Retention time under a duty-cycled passing gate: the assumption of instantaneous wordline edges

1. Premises

A DRAM cell, the victim, holds a one behind an n-channel access transistor that is switched off. The bit fails once a charge Q has left the capacitor. A neighbouring wordline is cycled with period P: it is driven open for t_on = DP and closed for t_off = (1 − D)P, with 0 < D < 1.

(a) The neighbour's voltage at the victim, measured from its closed level, is V_PP u(t), where V_PP is the full swing and 0 ≤ u ≤ 1. It lowers the victim's threshold V_T by ηV_PP u(t) without delay, with η > 0.

(b) Subthreshold current is the sole loss path. The transistor stays in weak inversion for every u. Its current is proportional to exp(−qV_T/(nkT)) and does not depend on the storage-node voltage while Q is being lost. Here q is the elementary charge, k the Boltzmann constant, T the temperature and n the slope factor.

(c) The wordline waveform is periodic, and the retention time spans many periods.

(d) The edges are instantaneous: u jumps between 0 and 1.

Premise (d) is the one examined here.

2. Where the assumption enters

Let I_0 be the leakage with the neighbour closed, and t_0 = Q/I_0 the undisturbed retention time at the same temperature. By (a) and (b),

I(t) = I_0 exp(a u(t)), with a = qηV_PP/(nkT).

The bit fails when the time integral of exp(au) reaches t_0. Write F = ⟨exp(au)⟩, the brackets denoting the average over a period. The integral grows monotonically and equals NPF after N periods. Hence, to within one period,

t_ret = t_0/F. (1)

So far (d) has not been used. It enters in evaluating F: with u = 1 for a fraction D of the time and u = 0 for the rest,

F_0 = 1 − D + D eᵃ, t_sq = t_0/[1 − D + D exp(qηV_PP/(nkT))]. (2)

The square-wave retention time t_sq depends on D but not on P.

3. Finite edges: the sign of the correction

Replace (d) by a wordline with one RC time constant τ, the same for both edges:

τ du/dt = w(t) − u,

where the drive w is 1 during t_on and 0 during t_off. Average over a period. The derivative drops out, so ⟨u⟩ = D for any τ. The mean threshold shift is unchanged, and any correction comes from the curvature of the exponential.

On 0 ≤ u ≤ 1 the convex function exp(au) lies below its chord and above its tangent at u = D:

exp(aD)[1 + a(u − D)] ≤ exp(au) ≤ 1 − u + u eᵃ.

Averaging gives exp(aD) ≤ F ≤ F_0, that is,

t_sq ≤ t_ret ≤ t_0 exp(−aD). (3)

Within this model, (2) is a lower bound on the retention time.

4. The first correction

Count t from the latest switching of the drive. Let u_L and u_H be the lowest and highest values of u. Then

open: u = 1 − (1 − u_L) exp(−t/τ),
closed: u = u_H exp(−t/τ).

Put x = exp(−t_on/τ) and y = exp(−t_off/τ). Continuity requires 1 − u_H = (1 − u_L)x and u_L = u_H y, so

u_H = (1 − x)/(1 − xy), u_L = y u_H.

Define two functions:

A(b) = ∫₀ᵇ (1 − e⁻ˢ) ds/s = ln b + γ + E₁(b),
B(b) = ∫₀ᵇ (eˢ − 1) ds/s = Ei(b) − ln b − γ.

Here γ is Euler's constant, and E₁ and Ei are the exponential integrals.

In the open interval substitute s = a(1 − u), and in the closed interval s = au. In both, dt = −τ ds/s. The integrals of exp(au) over the two intervals become

open: eᵃ{t_on − τ[A(a − au_L) − A(a − au_H)]},
closed: t_off + τ[B(au_H) − B(au_L)].

Add them and divide by P:

F = F_0 − (τ/P){eᵃ[A(a − au_L) − A(a − au_H)] − B(au_H) + B(au_L)}. (4)

For τ ≪ t_on and τ ≪ t_off, set u_L = 0 and u_H = 1. Since A(0) = B(0) = 0,

F_1 = F_0 − (τ/P)[eᵃA(a) − B(a)]. (5)

The A term is the leakage missed while the line rises. The B term is the leakage added while it falls.

Equation (5) has the form of (2) with a reduced duty cycle:

t_ret = t_0/[1 − D_eff + D_eff eᵃ], D_eff = D − g(a)τ/P, (6)

g(a) = [eᵃA(a) − B(a)]/(eᵃ − 1).

Each opening thus loses an effective open time gτ.

To see that g is positive, put s = av in A and B and combine the integrands:

(eᵃ − 1)g = ∫₀¹ [exp(av) − 1][exp(a(1 − v)) − 1] dv/v.

Both brackets are positive for 0 < v < 1. For small a the integral tends to a²/2, so g → a/2. For large a, E₁(a) is exponentially small and Ei(a) = (eᵃ/a)[1 + O(1/a)], so

g = ln a + γ − 1/a + O(1/a²). (7)

At fixed η, V_PP and n, a ∝ 1/T. With D and τ also fixed and a large, cooling raises F_0 exponentially in 1/T and, by (7), the lost open time gτ logarithmically.

Relative to the square-wave result,

t_ret/t_sq = 1/(1 − ε), ε = (τ/P) g (eᵃ − 1)/F_0. (8)

Q and I_0 cancel in this ratio, so the temperature dependence of t_0 is not needed.

5. The remainder

Subtracting (5) from (4) gives F − F_1 = (τ/P)(eᵃα − β), with

α = A(a) − A(a − au_L) + A(a − au_H),
β = B(a) − B(au_H) + B(au_L).

On the interval from 0 to a the slopes obey 0 < A′ ≤ 1 and 0 < B′ ≤ eᵃ. Also u_L ≤ y and 1 − u_H ≤ x. Both eᵃα and β therefore lie between 0 and a eᵃ(x + y), and

|F − F_1| ≤ (τ/P) a eᵃ(x + y). (9)

At fixed D, x and y vanish faster than any power of τ/P. The expansion of F in τ/P ends with the linear term.

6. Size at 250 K

Take a model cell with the assumed values η = 0.05, V_PP = 3 V, n = 1.5 and τ = 2 ns, and an assumed cycle with P = 50 ns and D = 0.6. Then t_on = 30 ns and t_off = 20 ns. All are held the same at T = 250 K and at a reference temperature of 300 K. The results are those of this model.

Quantity | 300 K | 250 K
a | 3.87 | 4.64
eᵃ | 47.9 | 104
F_0, square wave | 29.1 | 62.6
g | 1.63 | 1.85
lost open time gτ (ns) | 3.27 | 3.71
D_eff | 0.535 | 0.526
F_1, finite edges | 26.0 | 55.0
t_ret/t_sq − 1 (%) | 11.8 | 13.8

At 250 K the rising edge removes 4.27 ns of effective open time per cycle, and the falling edge returns 0.561 ns. The retention time moves from 0.0160 t_0 to 0.0182 t_0, an increase of 13.8 %.

The correction F_0 − F_1 is 7.62. By (9) the remainder is at most 8.8 × 10⁻⁴, less than a thousandth of that correction.

Cooling from 300 K to 250 K multiplies the disturbance factor F_0 by 2.15 and the lost open time by 1.13. The large-a form (7) gives g ≈ 1.90 at 250 K, against 1.85 from (6).

By (5), at fixed D the rate 1/t_ret falls linearly with the activation rate 1/P. A few long openings therefore drain the victim faster than many short ones with the same total open time. By (8), the correction t_ret/t_sq − 1 drops below a tolerance δ when

P > τ g (eᵃ − 1)(1 + δ)/(δF_0).

For δ = 1 % at 250 K and D = 0.6, the period must exceed 614 ns.

Equations (6) and (8) hold under premises (a) to (c), for a wordline with a single time constant τ ≪ t_on, t_off. For slower edges under the same premises, use (1) with (4).

The correction t_ret/t_sq − 1 is plotted against the period P for the model cell, with τ = 2 ns and D = 0.6 held fixed, from the full result (4) at 250 K and 300 K and from (8) at 250 K. At long periods it falls as 1/P, lies slightly higher at the lower temperature, and at 250 K crosses the tolerance of 1 % at P = 614 ns. Equation (8) follows the full result until t_on and t_off shrink to a few τ, where it overestimates the retention time.

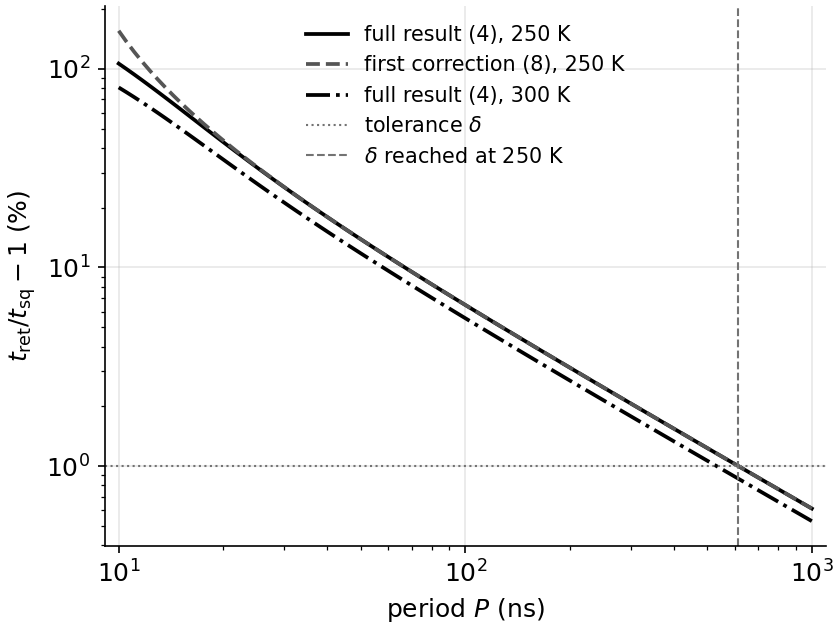

